GREEDY DETECTOR PLACEMENT: THE GUARANTEE IN A MODEL WITH THREE SITES

An ammonia line runs through a clean-room subfloor, and k detectors are to be placed at k different sites from a list of at least k candidates. A leak scenario is one release point with one release rate and one airflow pattern. A site covers a scenario if a detector there reaches its alarm level within the required time. Coverage is thus yes or no, and each scenario j has a weight wⱼ ≥ 0.

The coverage F(S) of a set S of sites is the total weight of the scenarios covered by at least one site in S. A scenario seen by two detectors counts once. Let OPT be the largest F(S) for k sites, with OPT > 0.

The greedy rule places one detector at a time, each at the unused site that adds the most coverage to what is already covered. Its result G after k picks satisfies

G / OPT ≥ 1 − (1 − 1/k)ᵏ > 1 − 1/e,

where 1 − 1/e is 63.2 %. The model below shows how the loss arises, and the general proof follows it.

1. The model

Take k = 2, three candidate sites A, B and C, and four mutually exclusive leak scenarios. The weight of a scenario is its probability, given that one of the four leaks occurs. F(S) is then the probability that a leak is detected in time, provided that the detectors work. One parameter δ, with 0 < δ < 1, sets the weights:

w₁ = w₃ = (1 + δ)/4
w₂ = w₄ = (1 − δ)/4

They add up to 1. The assumed coverage pattern is:

Site A covers scenarios 1 and 2.
Site B covers scenarios 3 and 4.
Site C covers scenarios 1 and 3.

For numbers, take the assumed value δ = 0.04. Scenarios 1 and 3 then weigh 26 % each, and scenarios 2 and 4 weigh 24 % each.

2. Greedy choice and best choice

First pick. The single-site coverages are

F(A) = F(B) = 1/2
F(C) = (1 + δ)/2.

Since δ > 0, the greedy rule takes C, which covers 52 % against 50 % for A or B.

Second pick. Scenarios 1 and 3 are already covered. Site A would add scenario 2, and site B would add scenario 4. Both additions equal (1 − δ)/4, so the tie does not affect the total:

G = (1 + δ)/2 + (1 − δ)/4 = (3 + δ)/4.

Best pair. Sites A and B together cover all four scenarios, so OPT = 1. Hence

G / OPT = (3 + δ)/4.

At the assumed δ the greedy pair detects 76 % of the leaks and misses 24 %. The pair A and B misses none. The first pick causes the loss: C has the largest coverage alone, but it takes one scenario from A and one from B, and a single further detector cannot recover both of the scenarios that remain.

3. Why the general bound holds

Let Gᵢ be the greedy coverage after i picks, with G₀ = 0, and let Dᵢ = OPT − Gᵢ be the gap to the optimum.

Step 1. Consider the k sites of an optimal set. Together they cover a weight OPT, of which at most Gᵢ is already covered. The uncovered scenarios that they would add therefore weigh at least Dᵢ.

Step 2. Each of these scenarios is covered by at least one of the k optimal sites. The k individual additions therefore sum to at least Dᵢ, and at least one of them is no smaller than Dᵢ/k.

Step 3. If Dᵢ > 0, that site is still unused, because a used site adds nothing. The greedy pick adds at least as much, so

Dᵢ₊₁ ≤ (1 − 1/k) Dᵢ.

If Dᵢ = 0, the optimum has been reached and the inequality holds as well.

Step 4. Starting from D₀ = OPT, k picks give Dₖ ≤ (1 − 1/k)ᵏ OPT. This is the first inequality of the guarantee.

Step 5. For 0 < x < 1,

ln(1 − x) = −∫₀ˣ dt/(1 − t) < −x,

because the integrand exceeds 1 for t > 0. With x = 1/k and k ≥ 2 this gives (1 − 1/k)ᵏ < 1/e. For k = 1 the left side is 0. The second inequality therefore holds for every k ≥ 1.

The guaranteed fractions for some detector counts are:

k = 1: 100 %
k = 2: 75 %
k = 3: 70.4 %
k = 5: 67.2 %
k = 10: 65.1 %

As k → ∞ the bound tends to 1 − 1/e.

4. The model against the bound

For k = 2 the bound is 1 − (1/2)² = 3/4. The gaps in the model are

D₀ = 1
D₁ = (1 − δ)/2
D₂ = (1 − δ)/4.

The general argument requires D₁ ≤ D₀/2 and D₂ ≤ D₁/2. The second relation is an equality for every δ. The first has a margin of δ/2, which the second pick halves, so the model lies above the bound by δ/4. At the assumed δ this is 1 percentage points.

As δ → 0 the ratio tends to 3/4. No larger constant can therefore be guaranteed for two detectors. At δ = 0 the three sites tie for the first pick, and a tie resolved in favour of C gives exactly 3/4.

The line for the greedy pair starts on the bound at δ = 0 and climbs to the best pair as δ approaches 1. The figure shows coverage against δ for the model's three sites and fixed coverage pattern; since OPT = 1, the greedy pair's coverage is also its ratio G/OPT. The distance from the line for C alone up to the greedy pair is what the second pick adds, and it shrinks as δ grows.

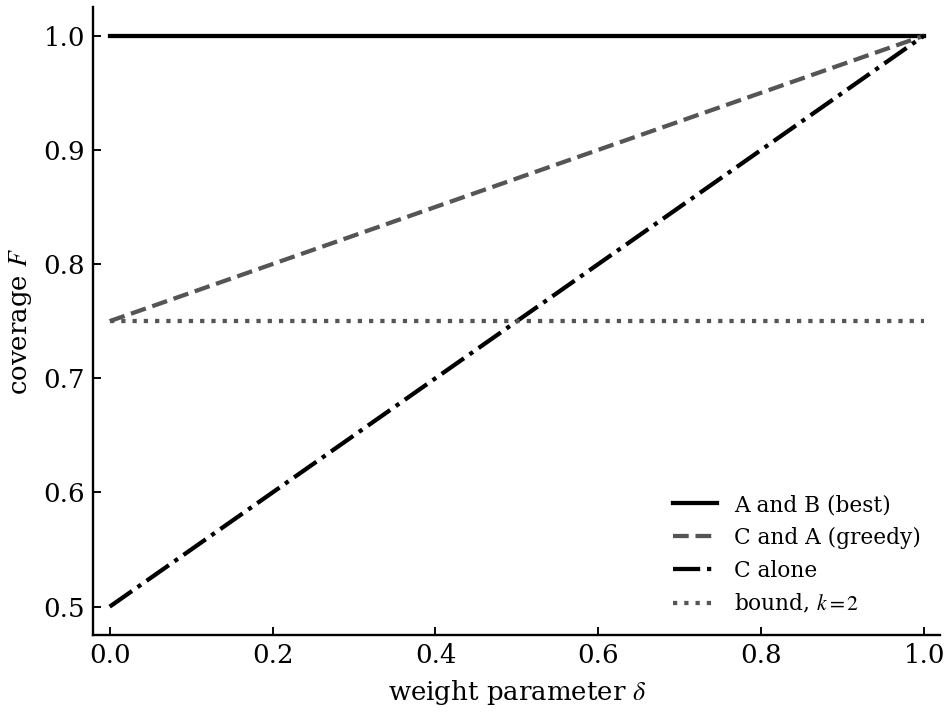

5. Why no smaller model will do

With one detector, the greedy rule picks the best site and loses nothing. With two detectors and two sites, it uses both. A loss thus needs at least three sites.

For k = 2 it also needs at least four scenarios of positive weight. Suppose that the greedy rule first picks C and ends below the optimal pair A and B. Then C is neither A nor B, since otherwise the second pick would reach the optimum. After C, neither A nor B alone can supply everything still missing from the optimal coverage. So there is a scenario a covered by A but not by B or C, and a scenario b covered by B but not by A or C. Site C covers at least one further scenario c.

If these three were all, C would cover c alone. A site A that covered c as well as a would outweigh C and would have been picked first, and the same holds for B. So A covers a alone and B covers b alone. Then F(C) ≥ F(A), and C with B covers at least as much as A with B. This contradicts the assumed loss, so a fourth scenario is needed.

6. Two uses in a placement study

A ceiling on the optimum. Steps 1 and 2 also show that OPT cannot exceed Gᵢ plus the k largest individual additions available after pick i. In the model, after C has been picked, this ceiling is

(1 + δ)/2 + 2 (1 − δ)/4 = 1.

It equals OPT here, and it was found without testing every pair. A greedy result below the ceiling calls for a trial exchange. Replacing C by B in the greedy pair C and A raises the coverage from (3 + δ)/4 to 1.

Relative and absolute coverage. The guarantee compares G with the best coverage that the candidate sites allow, not with all leaks. Add a fifth scenario that no candidate site covers, with an assumed weight u = 0.2, and multiply the other four weights by 1 − u. The greedy picks and the ratio G/OPT stay the same, but the detected share of all leaks becomes (1 − u)(3 + δ)/4, or 60.8 %. This is below 1 − 1/e, although the guarantee is met. The ratio to the optimum therefore does not by itself show what share of all leaks is detected.